Half-occupation formula for a vertical (+/0) level

Setting and conventions
- Model of an oxygen vacancy in HfO₂: a fixed core of charge +2e in a uniform medium, with one orbital holding q electrons. q = 1 is the + state, q = 2 the neutral state.
- Ions stay fixed and the orbital relaxes. Energy zero: conduction-band edge.
- Path between the states: q = 1 + n, 0 ≤ n ≤ 1. Primes are derivatives in n, taken at n = 1/2.
- Vertical level: Δ = E(q=2) − E(q=1), the Fermi level at which both states have equal formation energy in this geometry.

General statement
The energy is stationary in the orbital, so dE/dn = e(n), the orbital eigenvalue (Janak's theorem). Hence Δ = ∫₀¹ e(n) dn. For smooth e, expand about n = 1/2. Odd terms integrate to zero:

Δ = e(1/2) + e''/24 + e''''/1920 + …
[e(0) + e(1)]/2 = e(1/2) + e''/8 + e''''/384 + …

Subtract:

[e(0) + e(1)]/2 − Δ = e''/12 + e''''/480 + …

To leading order, half occupation misses Δ by −e''/24 and the end-point average misses it by +e''/12: opposite sign, twice the size.

Model
Trial orbital φ ∝ exp(−ζr), mass m, relative permittivity ε. Let
C = e₀²/(4πε₀ε), with e₀ the elementary charge,
W = mC²/(2ħ²), y = ħ²ζ/(mC).

Per electron, the kinetic energy is Wy² and the core attraction is −4Wy. The Coulomb self-repulsion integral of φ² is J = (5/8)Cζ = (5/4)Wy. Each spin holds q/2 electrons, so Hartree energy q²J/2 plus exchange −q²J/4 leaves q²J/4:

E(q, y)/W = q y² − 4q y + (5/16) q² y.

Minimise over y:

y = 2 − 5q/32, E(q) = −W q (2 − 5q/32)².

The eigenvalue is the expectation value of the mean-field operator in φ:

e = W[y² − 4y + (5/8) q y] = −W (2 − 5q/32)(2 − 15q/32).

This equals dE/dq, as Janak's theorem requires. It is quadratic in n, with

e'' = −6 (5/32)² W.

All higher derivatives vanish, so both leading-order formulas are exact here:

Δ = e(1/2) + e''/24,
[e(0) + e(1)]/2 = Δ + e''/12.

At frozen y, e is linear in q and e'' = 0. The curvature thus comes entirely from orbital relaxation.

Numbers
Assumed parameters: m = 1 electron mass, ε = 4. Then W = 0.8504 eV and e'' = −124.6 meV.

Quantity: value (eV)
e(0): -2.4008
e(1/2): -1.9471
e(1): -1.5247
Δ from total energies: -1.9523
[e(0) + e(1)]/2: -1.9627

Error, estimate minus Δ: from the model | from the general formula (meV)
Half occupation: 5.19 | 5.19
End-point average: -10.38 | -10.38

Since e'' < 0, half occupation puts the level too high and the end-point average puts it too low. Adding e''/24 to e(1/2) restores Δ exactly in this model.

The added occupation n runs from 0 to 1 in the plot, at fixed m = 1 electron mass and ε = 4; the curve is e(n) − Δ less the linear term [e(1) − e(0)](n − 1/2), which integrates to zero. The remaining parabola averages to zero, the level of the exact Δ. Its top lies 5.19 meV above that level, the error of half occupation, and its ends lie 10.4 meV below, the error of the end-point average.

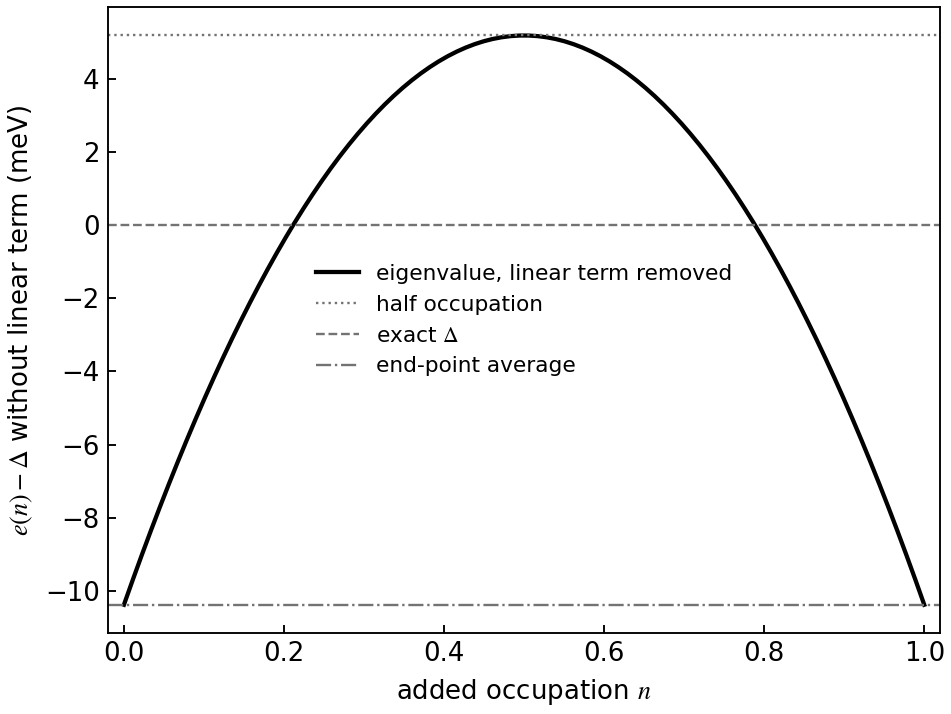

